# Injection characteristic of a doped unipolar layer

I treat an n-type layer between a cathode at $x=0$ and an anode at $x=L$. My premises are steady state, one dimension, a uniform density $N$ of fully ionised donors, no traps and no holes, a constant mobility $\mu$ and permittivity $\varepsilon$, and current by drift alone. I idealise the ohmic cathode as a contact with zero field; the anode collects every arriving electron, and neither contact drops voltage.

Conventions: $q>0$ is the elementary charge, $n(x)$ the electron density, and $F\ge 0$ the magnitude of the electric field, which points from anode to cathode. $J>0$ is the magnitude of the current density and $V>0$ the anode potential relative to the cathode.

## Problem 1: one equation for the density ratio

**Task.** Reduce current and charge balance to one equation for $w(x)=N/n(x)$, and find the range of $w$.

**Solution.** The field component along $x$ is $-F$, so Gauss's law and the drift current read

$$\frac{dF}{dx}=\frac{q}{\varepsilon}(n-N),\qquad J=q\mu nF .$$

In steady state $J$ does not depend on $x$. The second relation gives

$$F=\frac{J}{q\mu N}\,w .$$

I insert this and $n=N/w$ into Gauss's law:

$$\frac{J}{q\mu N}\frac{dw}{dx}=\frac{qN}{\varepsilon}\,\frac{1-w}{w}
\quad\Rightarrow\quad
dx=\frac{\varepsilon J}{q^2N^2\mu}\,\frac{w}{1-w}\,dw .$$

Zero cathode field means $w(0)=0$: a finite $J$ then needs a divergent $n$ at the cathode. From there $w$ rises with $x$. The integral of $w/(1-w)$ diverges at $w=1$, so a finite layer ends at a value $u=w(L)=N/n(L)$ with $0<u<1$. Hence $n>N$ throughout the layer.

## Problem 2: thickness and transit time

**Task.** Express $L$ and the electron transit time $T$ through $u$.

**Solution.** Since $w/(1-w)=-1+1/(1-w)$, integration from 0 to $u$ gives

$$L=\frac{\varepsilon J}{q^2N^2\mu}\,A(u),\qquad A(u)=-u-\ln(1-u).$$

An electron moves with velocity $\mu F=Jw/(qN)$. Dividing $dx$ by it leaves

$$dt=\tau\,\frac{dw}{1-w},\qquad \tau=\frac{\varepsilon}{qN\mu},$$

and therefore

$$s\equiv\frac{T}{\tau}=-\ln(1-u),\qquad u=1-e^{-s}.$$

The parameter $s$ is the transit time in units of the dielectric relaxation time $\tau$. In terms of it, $A=s-u$.

I can check this against the total charge. The electrons in transit carry $JT$ per area, so Gauss's law over the whole layer demands $\varepsilon F(L)=JT-qNL$. With $F(L)=Ju/(q\mu N)$ this becomes $J\tau u=J\tau s-qNL$, which is the thickness relation again.

## Problem 3: voltage and the full characteristic

**Task.** Find $V$, and show that each $V>0$ belongs to one current.

**Solution.** The voltage is the integral of $F$ over the layer:

$$V=\int_0^L F\,dx=\frac{\varepsilon J^2}{q^3N^3\mu^2}\int_0^u\frac{w^2}{1-w}\,dw
=\frac{\varepsilon J^2}{q^3N^3\mu^2}\,B(u),$$

$$B(u)=-\frac{u^2}{2}-u-\ln(1-u).$$

For fixed $L$ I eliminate $J$ from the voltage and obtain the characteristic in parametric form:

$$\boxed{J=\frac{q^2N^2\mu L}{\varepsilon}\,\frac{1}{A(u)},\qquad
V=V_0\,\frac{B(u)}{A(u)^2},\qquad V_0=\frac{qNL^2}{\varepsilon}},\qquad 0<u<1 .$$

For uniqueness I differentiate, using $A'=u/(1-u)$ and $B'=u^2/(1-u)$:

$$\frac{d}{du}\frac{B}{A^2}=\frac{u}{1-u}\,\frac{uA-2B}{A^3}.$$

The series $A=\sum_{k\ge2}u^k/k$ and $B=\sum_{k\ge3}u^k/k$ give

$$uA-2B=-\sum_{k\ge3}\frac{k-2}{k(k-1)}\,u^k<0 .$$

So $V$ falls steadily as $u$ grows. It runs from infinity at $u\to0$, where $B/A^2\to 4/(3u)$, to zero at $u\to1$, where $B/A^2\to1/A$. Each positive voltage therefore fixes one $u$ and one $J$. Since $A$ increases with $u$, the current rises with voltage.

## Problem 4: limits, bounds and local exponent

**Task.** Recover Ohm's law and the Mott–Gurney law, and place the characteristic relative to both.

**Solution.** I define the two reference currents at the same voltage,

$$J_\Omega=\frac{qN\mu V}{L},\qquad J_{MG}=\frac98\,\frac{\varepsilon\mu V^2}{L^3}.$$

Inserting the parametric form gives

$$\frac{J}{J_\Omega}=\frac{A}{B},\qquad \frac{J}{J_{MG}}=\frac{8A^3}{9B^2}.$$

*Low voltage*, $V/V_0\to0$: here $u\to1$. Both $A$ and $B$ diverge while $A-B=u^2/2$ stays finite, so $J/J_\Omega\to1$.

*High voltage*, $V/V_0\to\infty$: here $u\to0$, with $A\to u^2/2$ and $B\to u^3/3$ to leading order. Then

$$\frac{J}{J_{MG}}\to\frac{8}{9}\cdot\frac{1/8}{1/9}=1 .$$

*Bounds.* As $A>B$, the current exceeds $J_\Omega$. For the other reference,

$$\frac{d}{du}\ln\frac{A^3}{B^2}=\frac{u}{1-u}\,\frac{3B-2uA}{AB},\qquad
3B-2uA=\sum_{k\ge4}\frac{k-3}{k(k-1)}\,u^k>0 .$$

The ratio $J/J_{MG}$ thus grows from its limit 1 at $u\to0$, and the current exceeds $J_{MG}$ too.

*Crossing.* Setting $J_\Omega=J_{MG}$ gives $V_\times=\tfrac89V_0$. Solving $B/A^2=8/9$ yields $u=$ 0.746, and the current there is 1.80 times the common reference value. This factor contains no layer parameter.

*Local exponent.* From the logarithmic derivatives of $J$ and $V$ with respect to $u$,

$$m=\frac{d\ln J}{d\ln V}=\frac{B}{2B-uA},$$

which tends to 1 in the Ohmic limit and to 2 in the Mott–Gurney limit.

## Problem 5: a lightly doped β-Ga₂O₃ layer

**Task.** A β-Ga₂O₃ layer has its normal along $a^*$, a thickness of 3000 nm and a donor density of 10¹⁵ cm⁻³. Find its current at 2, 10 and 30 V at room temperature.

**Solution.** The field lies along the layer normal, so the $a^*$ component of the permittivity enters Gauss's law. I take the compiled static dielectric constant 10.2 (RF capacitance, room temperature; Gopalan 2020). For the mobility along the normal I use an assumed constant value of 100 cm²/(V s).

The scales are

- $V_0=$ 16.0 V, and the crossing voltage $V_\times=$ 14.2 V;
- $q^2N^2\mu L/\varepsilon=$ 853 A/cm²;
- $\tau=$ 56.4 ps.

For each voltage I solve $B/A^2=V/V_0$ for $s$, with $u=1-e^{-s}$, and then evaluate the current from $A$:

| $V$ (V) | $s=T/\tau$ | $u$ | $J$ (A/cm²) | $J/J_\Omega$ | $J/J_{MG}$ | $m$ |
|---|---|---|---|---|---|---|
| 2 | 8.45 | 0.9998 | 114 | 1.07 | 7.61 | 1.08 |
| 10 | 1.89 | 0.8497 | 816 | 1.53 | 2.17 | 1.42 |
| 30 | 0.675 | 0.4907 | 4630 | 2.89 | 1.37 | 1.72 |

The first two voltages lie below $V_\times$ and the third lies above it. At 10 V the larger reference current is therefore $J_\Omega=$ 534 A/cm², and the full characteristic gives 1.53 times as much.

The bounds and the crossing from Problem 4 are drawn here for this layer, as current density against voltage at a fixed thickness of 3000 nm, a donor density of 10¹⁵ cm⁻³, a dielectric constant of 10.2 and the assumed mobility of 100 cm²/(V s). The full characteristic stays above both reference currents, approaching $J_\Omega$ towards low voltage and $J_{MG}$ towards high voltage. The two references meet at $V_\times=$ 14.2 V, where the full curve passes smoothly from one slope to the other.

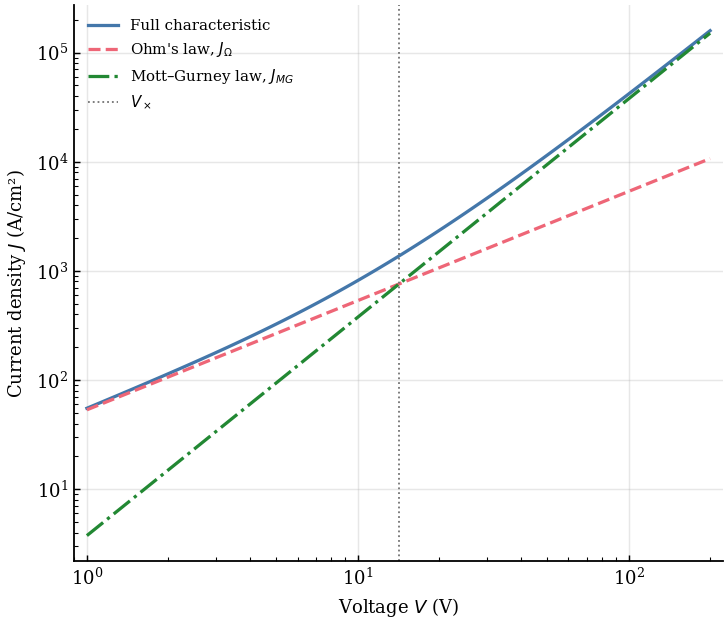

At this voltage the electron density at the anode is $N/u=$ 1.18 × 10¹⁵ cm⁻³, the anode field is 43.3 kV/cm, and the transit time is 107 ps. Putting $J$ and $u$ back into the integrals for $L$ and $V$ returns the given thickness and voltage.

The currents and times scale with the assumed mobility as $\mu$ and $1/\mu$, and are results of the model. The mobility cancels from $V_0$, and hence from $u$, $s$, $m$, the anode field and both current ratios. Within the stated premises, these follow from the doping, the thickness, the voltage and the compiled permittivity.